# Width of the oxygen-depleted crystal rim

**1. "Take a quiescent layer between crystal and melt." What exactly is assumed?**

A crystal of radius $R$ grows at rate $v$ with a flat interface. Work in the frame of that interface. The coordinate $z$ starts at the interface and points down into the melt, and $r$ is the distance from the crystal axis. The layer fills $0<z<d$, $r<R$. The premises are:

- The oxygen is dilute, its distribution $C(r,z)$ is steady and axisymmetric, and its diffusivity $D$ in the melt is constant.
- Crystal and melt have equal densities. The melt in the layer therefore approaches the interface with velocity $-v\hat{\mathbf z}$. There is no other flow in the $(r,z)$ plane.
- The melt below the layer is uniform, so $C(r,d)=C_0$.
- The segregation coefficient, the ratio of crystal to melt concentration at the interface, is $k_0=1$. Diffusion in the crystal is neglected.
- Evaporation outside the crystal fixes the concentration at the rim, $C(R,z)=C_0-g(z)$. Here $0\le g\le C_0$, and $g$ is continuous and not identically zero.

Crystal rotation is represented by the value of $d$. The azimuthal velocity $u_\varphi$ that it causes adds the term $(u_\varphi/r)\,\partial C/\partial\varphi$ to the transport equation, and this term vanishes by axisymmetry.

**2. "The interface condition is $\partial C/\partial z=0$." But the crystal takes up oxygen. Why is the gradient zero?**

The flux towards the crystal, counted along $-z$, is $vC+D\,\partial C/\partial z$. The crystal carries away $vk_0C$. Equating the two at $z=0$ gives

$$D\frac{\partial C}{\partial z}=-(1-k_0)\,vC .$$

For $k_0=1$ the right side is zero. The interface is not impermeable: the advancing crystal takes up precisely the oxygen that the approaching melt brings, and no diffusive flux is left over.

**3. "The depletion obeys Laplace's equation." Where did the growth rate go?**

The flux vector is $\mathbf J=-D\nabla C-vC\hat{\mathbf z}$. In steady state $\nabla\cdot\mathbf J=0$. Write the depletion as $\theta=C_0-C$. Since $C_0$ is constant,

$$D\nabla^2\theta+v\frac{\partial\theta}{\partial z}=0,$$

$$\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=0,\qquad \theta(r,d)=0,\qquad \theta(R,z)=g(z).$$

Laplace's equation is the limit $v\to0$. To see which number must be small, keep $v$ for now and set $\zeta=z/d$ and $p=vd/D$.

**4. "Separate the variables." Why a modified Bessel function in $r$ and not an oscillating one?**

Insert $\theta=Z(\zeta)F(r)$ and call the separation constant $\lambda^2/d^2$:

$$F''+\frac1rF'=\frac{\lambda^2}{d^2}F,\qquad Z''+pZ'+\lambda^2Z=0,$$

with $Z'(0)=0$ and $Z(1)=0$. The sign of $\lambda^2$ follows from the second equation. Written as $(e^{p\zeta}Z')'+\lambda^2e^{p\zeta}Z=0$, multiplied by $Z$ and integrated by parts, it gives

$$\lambda^2=\frac{\int_0^1e^{p\zeta}Z'^2\,d\zeta}{\int_0^1e^{p\zeta}Z^2\,d\zeta}>0 .$$

The boundary term vanishes at both ends. The numerator cannot be zero, because a constant $Z$ with $Z(1)=0$ is zero everywhere.

With $\lambda^2>0$ the radial solutions are $I_0(\lambda r/d)$ and $K_0(\lambda r/d)$. The second diverges on the axis and is dropped.

**5. "The eigenvalue is $\pi/2$." What does it become when $v$ is kept?**

The solution with $Z(0)=1$ and $Z'(0)=0$ is

$$Z=e^{-p\zeta/2}\left(\cos\mu\zeta+\frac{p}{2\mu}\sin\mu\zeta\right),\qquad \lambda^2=\mu^2+\frac{p^2}{4}.$$

The condition $Z(1)=0$ then requires

$$\mu\cot\mu=-\frac p2 .$$

No solution is lost by taking $\mu$ real and positive. For $\mu=i\nu$ the condition would read $\nu\coth\nu=-p/2$, whose left side is positive. For $\mu\to0$ the function becomes $e^{-p\zeta/2}(1+p\zeta/2)$, which does not vanish at $\zeta=1$.

The derivative of $\mu\cot\mu$ is $(\sin2\mu-2\mu)/(2\sin^2\mu)<0$. Each interval $(n\pi,(n+1)\pi)$, $n=0,1,2,\dots$, therefore holds one root $\mu_n$. Replacing $p/2$ by $-\mu\cot\mu$ in $\lambda^2$ gives $\lambda^2=\mu^2/\sin^2\mu$, so the lowest eigenvalue is

$$\lambda_0=\frac{\mu_0}{\sin\mu_0},\qquad \frac\pi2\le\mu_0<\pi .$$

**6. "Valid for $vd/D\ll1$." How does this condition arise?**

Put $\mu_0=\pi/2+\delta$. Then $\cot\mu_0=-\tan\delta$, and to first order the root condition is $(\pi/2)\delta=p/2$, so $\delta=p/\pi$. Since $\sin\mu_0=\cos\delta=1+O(\delta^2)$,

$$\lambda_0=\frac\pi2+\frac p\pi+O(p^2).$$

The characteristic length $\ell=d/\lambda_0$ is

$$\ell=\frac{2d}{\pi}\left[1-\frac{2}{\pi^2}\frac{vd}{D}+O\!\left(\left(\frac{vd}{D}\right)^2\right)\right].$$

Growth shortens the length at first order, and $vd/D\ll1$ is the condition for dropping that correction. From here on take the limit $p\to0$.

**7. "The slowest mode is $I_0(\pi r/2d)$." What is the complete solution?**

For $p\to0$ the roots are $\mu_n=(2n+1)\pi/2$ and the vertical functions are $\cos\kappa_nz$, with

$$\kappa_n=\frac{(2n+1)\pi}{2d}.$$

The lowest one fits a quarter wave into the layer: its maximum lies at the crystal and its zero at the uniform melt. By Sturm–Liouville theory these functions are complete on $0<z<d$. They are orthogonal, with $\int_0^d\cos^2\kappa_nz\,dz=d/2$. Hence

$$\theta=\sum_{n=0}^{\infty}A_n\cos(\kappa_nz)\frac{I_0(\kappa_nr)}{I_0(\kappa_nR)},\qquad A_n=\frac2d\int_0^dg(z)\cos(\kappa_nz)\,dz .$$

With $k_0=1$ the crystal copies the melt at $z=0$. Its oxygen concentration $C_s$ therefore satisfies

$$C_0-C_s(r)=\sum_{n=0}^{\infty}A_n\frac{I_0(\kappa_nr)}{I_0(\kappa_nR)} .$$

**8. "Higher modes die out faster." Can this be proved without an asymptotic formula?**

Compare modes by varying $\kappa$ at fixed $r<R$:

$$\frac{\partial}{\partial\kappa}\ln\frac{I_0(\kappa r)}{I_0(\kappa R)}=\frac{w(\kappa r)-w(\kappa R)}{\kappa},\qquad w(x)=x\frac{I_1(x)}{I_0(x)} .$$

From $(xI_1)'=xI_0$ and $I_0'=I_1$,

$$w'(x)=x\left[1-\frac{I_1^2(x)}{I_0^2(x)}\right].$$

This is positive for $x>0$, because $I_1>0$ and

$$I_0(x)-I_1(x)=\frac1\pi\int_0^\pi e^{x\cos\varphi}(1-\cos\varphi)\,d\varphi>0 .$$

So $w(\kappa r)<w(\kappa R)$, and a larger $\kappa$ gives a smaller ratio $I_0(\kappa r)/I_0(\kappa R)$. The mode $n=0$ is the slowest to decay inward. It is also present for every admitted rim profile: $g\ge0$ is not identically zero and $\cos(\pi z/2d)>0$ inside the layer, so $A_0>0$.

**9. "It decays with length $2d/\pi$." But $I_0$ is not an exponential. In what sense?**

The local inward decay length of the slowest mode is

$$\frac{I_0(\kappa_0r)}{dI_0(\kappa_0r)/dr}=\frac{1}{\kappa_0}\frac{I_0(\kappa_0r)}{I_1(\kappa_0r)}=\frac{2d}{\pi}\left[1+\frac{d}{\pi r}+O\!\left(\frac{d^2}{r^2}\right)\right].$$

The last form uses $I_0(x)/I_1(x)=1+1/(2x)+O(x^{-2})$ at large $x$. The length tends to $2d/\pi$ for $r\gg d$.

At a fixed depth $s=R-r$ below the crystal's side surface, the asymptotic form $I_0(x)\sim e^x/\sqrt{2\pi x}$ gives

$$\frac{I_0(\kappa_0(R-s))}{I_0(\kappa_0R)}\to e^{-\pi s/2d}\qquad(R/d\to\infty).$$

The width of the depleted rim is thus set by the layer thickness and not by the crystal radius.

**10. "Evaporation sets the amplitude." How does it enter?**

The decay length did not need $g(z)$, but the amplitude does. Close the model with one more premise: the rim profile is the one found under a free melt surface level with the interface, where a motionless layer of the same thickness $d$ lies above the uniform melt.

Let the surface lose oxygen at the flux $hC_f$, where $C_f$ is the surface concentration and $h$ the evaporation coefficient. One-dimensional steady diffusion gives a linear profile and the balance

$$\frac{D(C_0-C_f)}{d}=hC_f .$$

The fractional depletion of the surface is therefore

$$\sigma=\frac{C_0-C_f}{C_0}=\frac{hd/D}{1+hd/D},\qquad g(z)=\sigma C_0\left(1-\frac zd\right).$$

Integrating by parts and using $\cos\kappa_nd=0$,

$$A_n=\frac{2\sigma C_0}{(\kappa_nd)^2}=\frac{8\sigma C_0}{(2n+1)^2\pi^2}.$$

These amplitudes add up to $\sigma C_0$, the depletion prescribed at $r=R$, $z=0$.

Keeping the slowest mode and its exponential form, the depletion falls to a chosen fraction $\varepsilon$ of $C_0$ at the depth

$$s_\varepsilon=\frac{2d}{\pi}\ln\frac{8\sigma}{\pi^2\varepsilon},$$

provided the logarithm is positive.

**11. "For $d\ll R$ the rim is thin." How thin, with numbers?**

Take a model Czochralski crystal of radius $R=$ 50 mm, growing at $v=$ 0.01 mm/s, with a layer of thickness $d=$ 0.5 mm. The diffusivity $D=$ 5 × 10⁻⁸ m²/s and the evaporation coefficient $h=$ 2 × 10⁻⁴ m/s are assumed, and $k_0=1$ is a premise of the model.

| Quantity | Value |
|---|---|
| $vd/D$ | 0.100 |
| Decay length $2d/\pi$ | 0.318 mm |
| $d/\lambda_0$, with growth kept | 0.312 mm |
| Surface depletion $\sigma$ | 0.667 |
| Depth $s_\varepsilon$ for $\varepsilon=$ 0.01 | 1.27 mm |

The last row uses the limit $p\to0$. At that depth the first two Bessel modes together give a depletion of 0.0101 $C_0$, of which the second mode supplies 3.85 × 10⁻⁷ $C_0$. In this model the oxygen-depleted rim has a decay length of 0.318 mm in the limit $vd/D\to0$, and of 0.312 mm at the stated growth rate.

The plot below shows the fractional depletion of the crystal, summed over the modes in the limits $p\to0$ and $R/d\to\infty$, against the depth $s$ for three layer thicknesses, with $D=$ 5 × 10⁻⁸ m²/s and $h=$ 2 × 10⁻⁴ m/s held fixed. Away from the side surface each curve becomes a straight line on the logarithmic scale, as expected when only the slowest mode is left. The thicker the layer, the flatter this line and the deeper the point where the depletion falls to $\varepsilon=$ 0.01.

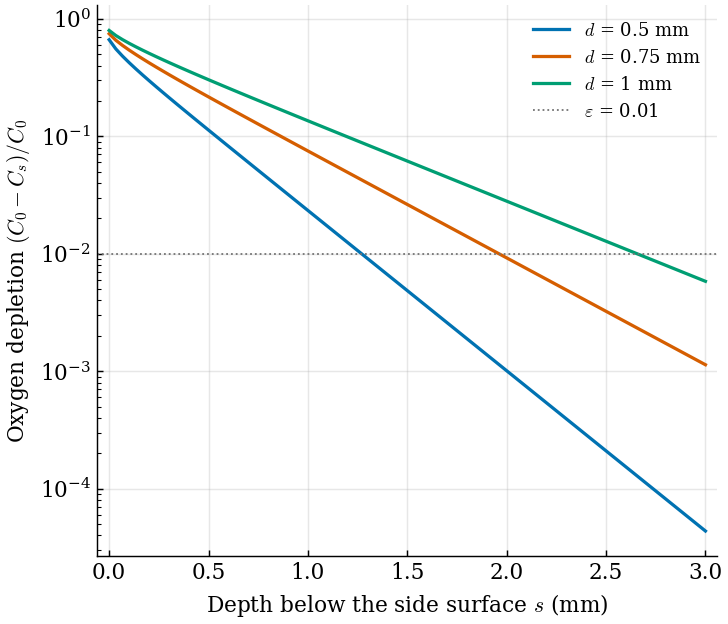

